Question

A silicon wafer carries a thin oxide whose outer surface has been nitrided. I want to grow a thick field oxide through that nitrogen-rich layer, which keeps its thickness while new oxide forms at the silicon. How do the constants A and B of the linear-parabolic law x² + Ax = B(t + τ) change? I would like two derivations that do not lean on each other.

Answer

B stays the same, and A rises to

A′ = A + 2DSd/(DₙSₙ).

The linear rate constant B/A therefore falls. The late growth keeps its parabolic constant B, but the oxide ends up thinner by an amount that tends to DSd/(DₙSₙ).

SYMBOLS AND COMMON PREMISES

x is the thickness of the oxide beneath the barrier, with x = x₀ at t = 0. The barrier thickness d is not counted in x. The oxide has oxidant diffusivity D and solubility S; the barrier has Dₙ and Sₙ. Solubility means dissolved concentration per unit oxidant pressure, C = Sp (Henry's law, with the oxidant dissolving as whole molecules). The gas holds the oxidant at constant pressure p.

At the silicon, oxidant is consumed irreversibly at the rate kC per unit area. N is the number of oxidant molecules built into unit volume of new oxide. F is the number of molecules consumed per unit area and time, so

N dx/dt = F.

Temperature and all coefficients are constant. The barrier neither consumes oxidant nor changes. Transfer from gas to solid, and from barrier to oxide, offers no resistance. The oxidant flow is the steady one for the current x, and dissolved oxidant is neglected in the balance against oxidant built into the oxide.

Without the barrier, these premises give A = 2D/k and B = 2DSp/N, which is the case d = 0 of what follows.

ROUTE 1: FICK'S LAW AND A DIFFERENTIAL EQUATION

Describe the dissolved oxidant by u = C/S in the oxide and u = C/Sₙ in the barrier. This is the gas pressure with which the local concentration would be in equilibrium. Local equilibrium at the join makes u continuous there, although C jumps if S ≠ Sₙ.

Let u₁ be the value at the join and u₂ the value at the silicon. In steady flow without consumption inside the layers, F is the same at every depth and u is linear in each layer:

barrier: F = DₙSₙ(p − u₁)/d
oxide: F = DS(u₁ − u₂)/x
reaction: F = kSu₂

Solve each line for its pressure difference and add. The intermediate values u₁ and u₂ cancel:

p = F [d/(DₙSₙ) + x/(DS) + 1/(kS)].

Multiply by DS and define two lengths,

δ = DSd/(DₙSₙ) and λ = D/k + δ.

Then

F = DSp/(x + λ).

Here δ is the thickness of oxide that would resist the flow as much as the barrier does. Insert F into the growth equation and separate the variables:

(x + λ) dx = (DSp/N) dt.

Integrate from x₀ to x and multiply by 2:

x² − x₀² + 2λ(x − x₀) = (2DSp/N) t.

This is the linear-parabolic law with

B = 2DSp/N
A′ = 2λ = 2D/k + 2DSd/(DₙSₙ)
τ′ = (x₀² + A′x₀)/B.

The barrier enters A′ and the time shift τ′, but not B.

ROUTE 2: COUNTING MOLECULES THAT GET THROUGH

This route uses neither a concentration profile nor a differential equation. It asks what chance a molecule has of reaching the silicon and reacting before it wanders back into the gas.

Step 1: the chance of success. Divide barrier and oxide into planes a distance a apart, numbered j = 1 to m from the outside. The gas is j = 0, and "has reacted" is j = m + 1. Molecules hop independently between neighbouring planes.

At equilibrium with gas of pressure p, let gⱼp be the number of hops per unit area and time from plane j to plane j + 1. Detailed balance makes the number of reverse hops equal. For the last link, gₘp is the one-way reaction rate at that same occupation.

A molecule in plane j thus moves inward or outward with chances in the ratio gⱼ : gⱼ₋₁. If qⱼ is its chance of reacting before it returns to the gas, then

(gⱼ + gⱼ₋₁) qⱼ = gⱼqⱼ₊₁ + gⱼ₋₁qⱼ₋₁,

which rearranges to

gⱼ(qⱼ₊₁ − qⱼ) = gⱼ₋₁(qⱼ − qⱼ₋₁).

So gⱼ(qⱼ₊₁ − qⱼ) has one value G for all links. The differences qⱼ₊₁ − qⱼ = G/gⱼ add up to qₘ₊₁ − q₀ = 1, hence

G = 1/(1/g₀ + 1/g₁ + … + 1/gₘ).

Molecules enter from the gas at the rate g₀p, and each succeeds with chance q₁ = G/g₀. Therefore F = g₀p q₁ = Gp.

Step 2: the links. In the oxide, a molecule hops at the rate D/a² in each direction, which gives the mean square displacement 2Dt. A plane holds Spa molecules per unit area at equilibrium, so g = DS/a. The x/a − 1 links inside the oxide contribute (x − a)/(DS) to the sum of 1/g. Those inside the barrier contribute (d − a)/(DₙSₙ) in the same way.

A molecule in the last plane reacts at the rate k/a, so gₘ = kS. The links at the gas surface and at the join exchange freely: their 1/g vanishes as a → 0. In that limit

F = p/R(x), with R(x) = d/(DₙSₙ) + x/(DS) + 1/(kS).

Step 3: the growth time. Build the new oxide, of thickness y = x − x₀, from n slabs of thickness b = y/n. Each slab needs Nb molecules per unit area. At the flow that holds when slab i begins (i = 0 to n − 1), it takes the time NbR(x₀ + ib)/p. The sum is an arithmetic series:

t_start = (N/p) [yR(x₀) + y(y − b)/(2DS)].

Since R rises with x, this is a lower bound on the growth time. Using the flow at the end of each slab gives an upper bound, with y + b in place of y − b. Both bounds meet as b → 0:

t = (N/p) [yR(x₀) + y²/(2DS)].

Multiply by 2DSp/N and write out R(x₀):

(2DSp/N) t = y² + 2x₀y + [2D/k + 2DSd/(DₙSₙ)] y.

Because y² + 2x₀y = x² − x₀², this is the law of route 1 with the same A′ and B.

WHAT IT MEANS FOR THE FIELD OXIDE

The linear rate constant is

B/A′ = (p/N) / [1/(kS) + d/(DₙSₙ)].

The barrier adds a positive term to the denominator, so B/A′ < B/A. The oxide diffusivity D cancels.

For late times, complete the square:

x = √((x₀ + λ)² + Bt) − λ.

Hence x/√(Bt) → 1, with or without the barrier. Now compare with an oxide that starts at the same x₀ without a barrier, and write λ₀ = D/k. The thickness lost is

Δ = δ − [√((x₀ + λ)² + Bt) − √((x₀ + λ₀)² + Bt)].

The bracket equals [(x₀ + λ)² − (x₀ + λ₀)²] divided by the sum of the two roots. It is positive for t ≥ 0 and falls to zero, so Δ grows towards δ. The relative loss vanishes, but the absolute loss does not.

A model calculation shows the sizes. The conditions are p = 10⁵ Pa, d = 3 nm and x₀ = 20 nm. The assumed parameters are:

D = 6 × 10⁻¹⁰ cm²/s
S = 3 × 10¹⁴ cm⁻³ Pa⁻¹
k = 6 × 10⁻⁵ cm/s
N = 4 × 10²² cm⁻³
Dₙ = 2 × 10⁻¹¹ cm²/s
Sₙ = 1.5 × 10¹⁴ cm⁻³ Pa⁻¹

They give B = 90 nm²/s in both cases. The barrier raises A from 200 nm to 560 nm and lowers the linear rate constant from 0.450 nm/s to 0.161 nm/s. The limiting loss is δ = 180 nm.

Oxide thickness without barrier, with barrier, and the loss Δ:

t = 5000 s: 581.5 nm, 454.8 nm, 126.6 nm
t = 20000 s: 1247.0 nm, 1094.8 nm, 152.2 nm
t = 80000 s: 2586.0 nm, 2420.0 nm, 166.0 nm

The two thickness curves draw together on the logarithmic scales, while the loss Δ levels off towards δ = 180 nm. Plotted against time are the oxide thickness without and with the barrier and the difference between them, with p = 10⁵ Pa, d = 3 nm, x₀ = 20 nm and the assumed parameters above held fixed.

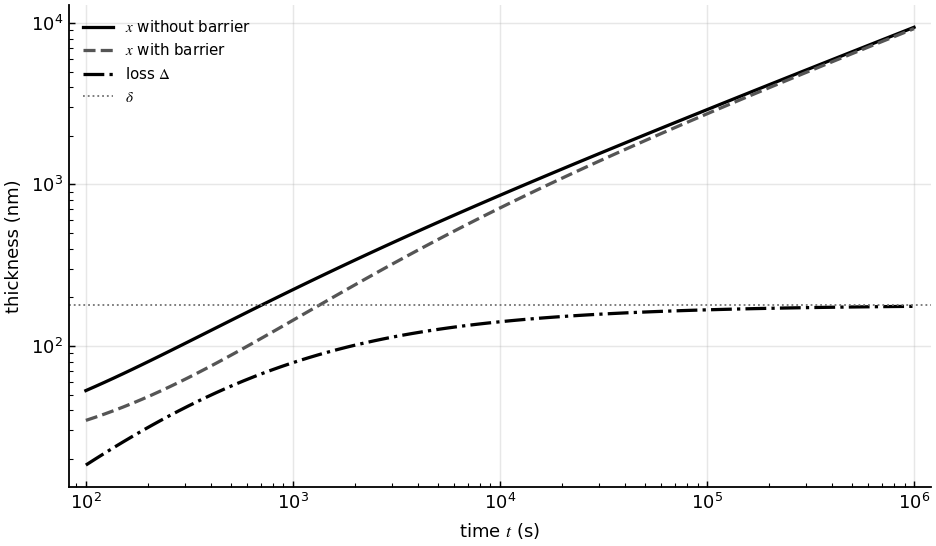

WHAT EACH ROUTE ASSUMES

Both routes use the common premises listed at the start: Henry's law, a first-order irreversible reaction, steady flow at each x, free exchange at the gas surface and at the join, and a barrier that stays as it is.

Route 1 takes Fick's law with a constant diffusivity in each layer, and local equilibrium at the join. It needs no picture of how a molecule moves.

Route 2 takes independent molecules that hop between neighbouring planes, detailed balance for those hops, and a plane spacing that tends to zero. It needs no Fick's law: the resistance of each layer follows from the chance of getting through it.